# Response of a released Si/Si$_{1-x}$Ge$_x$/Si membrane to changes in its layers

A coherent alloy layer lies between two silicon layers of equal thickness, and the stack is free of its substrate. All layers share one in-plane lattice parameter $a_\parallel$. The question is how $a_\parallel$ and the layer strains respond when a thickness or the composition is changed.

## Premises and conventions

- The layers are cubic with (001) faces. Layer $i$ has relaxed lattice parameter $a_i$, relaxed thickness $h_i$ and biaxial modulus $M_i$.
- Coherence means that every layer has the same number $N$ of in-plane unit cells, each of relaxed area $a_i^2$. No dislocations form during any of the changes.
- Elasticity is linear. The in-plane strain of a layer is $\varepsilon_i=a_\parallel/a_i-1$, positive in tension, and the in-plane stress is $\sigma_i=M_i\varepsilon_i$.
- The outer faces carry no load, no in-plane force acts on the edges, and edge regions are left out.

For equal in-plane strains $\varepsilon$ and a normal strain $\varepsilon_z$, the energy density is

$$u=(C_{11}+C_{12})\varepsilon^2+2C_{12}\,\varepsilon\,\varepsilon_z+\tfrac12C_{11}\varepsilon_z^2 .$$

Free faces let $\varepsilon_z$ take the value that minimises $u$, namely $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. This leaves

$$u=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

## The common lattice parameter

The relaxed volume of layer $i$ is $Na_i^2h_i$. The energy of the flat stack is therefore

$$E(a_\parallel)=N\sum_i a_i^2h_iM_i\left(\frac{a_\parallel}{a_i}-1\right)^2=N\sum_i M_ih_i\,(a_\parallel-a_i)^2 .$$

Setting $dE/da_\parallel=0$ gives

$$\boxed{\,a_\parallel=\frac{\sum_iM_ih_ia_i}{\sum_iM_ih_i}\,}$$

The second derivative, $2N\sum_iM_ih_i$, is positive, so this is the minimum. The same condition reads $\sum_i\sigma_ih_ia_i=0$: the forces on an edge, where layer $i$ has relaxed length $\sqrt N\,a_i$, add up to zero.

For the membrane, let S denote silicon and G the alloy. Each silicon layer has thickness $h_S$. Define the misfit $f$ and the alloy's share $\varphi$ of the total stiffness:

$$f=\frac{a_G}{a_S}-1,\qquad \varphi=\frac{M_Gh_G}{M_Gh_G+2M_Sh_S}.$$

The result becomes

$$\frac{a_\parallel}{a_S}=1+\varphi f,\qquad \varepsilon_S=\varphi f,\qquad \varepsilon_G=-\frac{(1-\varphi)f}{1+f}.$$

For $f>0$ the silicon is in tension and the alloy in compression. As $\varphi\to0$ the stack takes the silicon parameter, and as $\varphi\to1$ it takes that of the alloy.

The choice of reference area enters at second order in $f$. If the relaxed areas $Na_i^2$ are replaced by one common area, the sum to be minimised is $\sum_iM_ih_i(a_\parallel/a_i-1)^2$, and its minimum lies at

$$a'_\parallel=\frac{\sum_iM_ih_i/a_i}{\sum_iM_ih_i/a_i^2},\qquad \frac{a'_\parallel-a_\parallel}{a_S}=-2\varphi(1-\varphi)f^2+O(f^3).$$

The two forms agree to first order in the misfit. The calculations below use the boxed form, which keeps the number of cells fixed.

## The reference membrane

The alloy has $x=$ 0.3 and $h_G=$ 30 nm, and each silicon layer has $h_S=$ 20 nm. The compiled values of Oses (2018), $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa, give $M_S=$ 180 GPa for silicon.

The alloy is described by a model with two assumed parameters, $\kappa=$ 0.04 and $\beta=$ 0.2:

$$f=\kappa x,\qquad M_G=(1-\beta x)M_S .$$

The strains and stresses that follow are those of this model. For the reference membrane:

- The misfit is $f=$ 1.20 %, and the stiffness share is $\varphi=$ 0.413.
- The common parameter is $a_\parallel/a_S=$ 1.0050.
- The silicon strain is 0.496 %, with a stress of 0.894 GPa.
- The alloy strain is −0.695 %.

## A rule for thickness changes

Let the ratio $M_Gh_G/(2M_Sh_S)=\varphi/(1-\varphi)$ be multiplied by $q$, with the misfit unchanged. The new share $\varphi'$ obeys

$$\frac{\varphi'}{\varphi}=\frac{q}{1+(q-1)\varphi},\qquad \frac{1-\varphi'}{1-\varphi}=\frac{1}{1+(q-1)\varphi}.$$

The first ratio is the factor on the silicon strain, and the second is the factor on the alloy strain. Since $0<\varphi<1$, the denominator lies between 1 and $q$. The silicon strain therefore changes in the same direction as $q$, but by a factor closer to 1 than $q$ itself.

## Five changes

Each change starts from the reference membrane. What is the sign of the effect, and what is its size?

### 1. The alloy thickness is doubled

**Reasoning.** A thicker alloy pulls the common parameter towards its own. The silicon tension rises and the alloy compression falls. The silicon strain cannot double, because the alloy also relaxes and its stress drops.

**Calculation.** With $q=2$ the silicon strain is multiplied by $2/(1+\varphi)=$ 1.41. It rises from 0.496 % to 0.702 %. The alloy strain is multiplied by $1/(1+\varphi)=$ 0.707 and becomes −0.492 %.

### 2. Both silicon layers are doubled in thickness

**Reasoning.** The silicon now holds the alloy more firmly. The common parameter moves towards $a_S$, the silicon tension falls and the alloy compression grows. The silicon strain stays above half its former value, because the more strongly compressed alloy pushes with a larger force.

**Calculation.** With $q=1/2$ the silicon strain is multiplied by $1/(2-\varphi)=$ 0.630 and falls to 0.313 %. The alloy strain is multiplied by $2/(2-\varphi)=$ 1.26 and becomes −0.877 %.

### 3. All three layers are doubled in thickness

**Reasoning.** Every weight $M_ih_i$ doubles, so the weighted mean stays where it was. The strains and stresses do not change. The stored energy doubles, because twice the volume carries the same energy density.

**Calculation.** Here $q=1$, and $\varepsilon_S$ remains 0.496 %. Inserting $a_\parallel$ into $E$ gives the energy per unit of relaxed silicon area $Na_S^2$:

$$w=(M_Gh_G+2M_Sh_S)\,\varphi(1-\varphi)f^2 .$$

It rises from 0.429 J/m² to 0.858 J/m².

### 4. The germanium fraction is lowered

The fraction goes from 0.3 to 0.2, with all thicknesses kept.

**Reasoning.** Two effects compete in the silicon strain $\varepsilon_S=\varphi f$. The misfit falls to two thirds of its value, while the alloy becomes stiffer in this model and gains a larger share $\varphi$. The logarithmic derivative decides the sign:

$$\frac{d\ln\varepsilon_S}{d\ln x}=1-(1-\varphi)\frac{\beta x}{1-\beta x}.$$

It is positive whenever $\beta x<1/2$, which holds here. The silicon strain therefore falls, but to more than two thirds of its value. For the alloy both effects act in the same direction: $f/(1+f)$ and $1-\varphi$ both fall, so its compression falls.

**Calculation.** The share rises from 0.4135 to 0.4186. The silicon strain falls to 0.335 %, which is 0.675 of its former value. The alloy strain becomes −0.461 %.

### 5. Silicon is moved from one face to the other

The upper silicon layer now has 30 nm and the lower one 10 nm, so the total is unchanged.

**Reasoning.** The boxed sum does not contain the order of the layers or the division of the silicon between the faces. If the membrane is held flat, $a_\parallel$ does not change. Flatness, however, now needs a restraint, because the tension in the two silicon layers no longer balances about the middle of the alloy.

**Calculation.** Measure $z$ upwards from the middle of the alloy, and let $h_u$ and $h_d$ be the upper and lower silicon thicknesses. To leading order in $f$, the moment per edge length in the flat state is

$$m=\int\sigma z\,dz=\frac{\sigma_S}{2}(h_u-h_d)(h_G+h_u+h_d).$$

It vanishes for $h_u=h_d$, which is why the symmetric membrane is in equilibrium when flat. For the changed membrane $m=$ 6.26 × 10⁻⁷ N, that is, newton metres per metre of edge.

A small bend with curvature $k$ in both in-plane directions adds the strain $-kz$. It changes the energy per area, $\int M\varepsilon^2dz$, by $-2mk$ to first order in $k$. Since $m>0$, the energy falls for $k>0$, where the upper side contracts. Once the restraint is removed, the membrane curves with the thicker silicon layer on its concave side.

## Summary of the responses

| Membrane | $\varphi$ | $\varepsilon_S$ (%) | $\varepsilon_G$ (%) | $\sigma_S$ (GPa) |
|---|---|---|---|---|
| Reference | 0.413 | 0.496 | −0.695 | 0.894 |
| 1. Alloy doubled | 0.585 | 0.702 | −0.492 | 1.27 |
| 2. Silicon doubled | 0.261 | 0.313 | −0.877 | 0.564 |
| 3. All doubled | 0.413 | 0.496 | −0.695 | 0.894 |
| 4. Less germanium | 0.419 | 0.335 | −0.461 | 0.604 |
| 5. Silicon moved, held flat | 0.413 | 0.496 | −0.695 | 0.894 |

Thickness ratios act through $\varphi$ and shift strain from one material to the other: when the silicon strain rises, the magnitude of the alloy strain falls. Composition acts mainly through $f$ in this model and lowers both magnitudes together. A common factor on all thicknesses changes the stored energy but leaves the lattice parameter as it was.

In-plane strain in the silicon and in the alloy is plotted against the alloy thickness $h_G$ for germanium fractions of 0.3 and 0.2, with each silicon layer kept at $h_S=$ 20 nm. As the alloy thickens, the silicon tension rises and the alloy compression falls. The lower germanium fraction instead brings both strains closer to zero at every thickness shown.

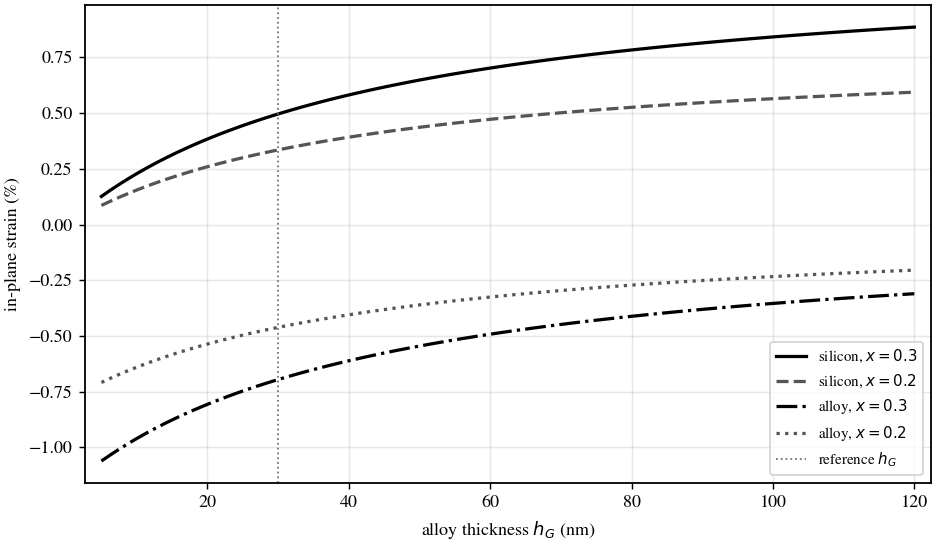

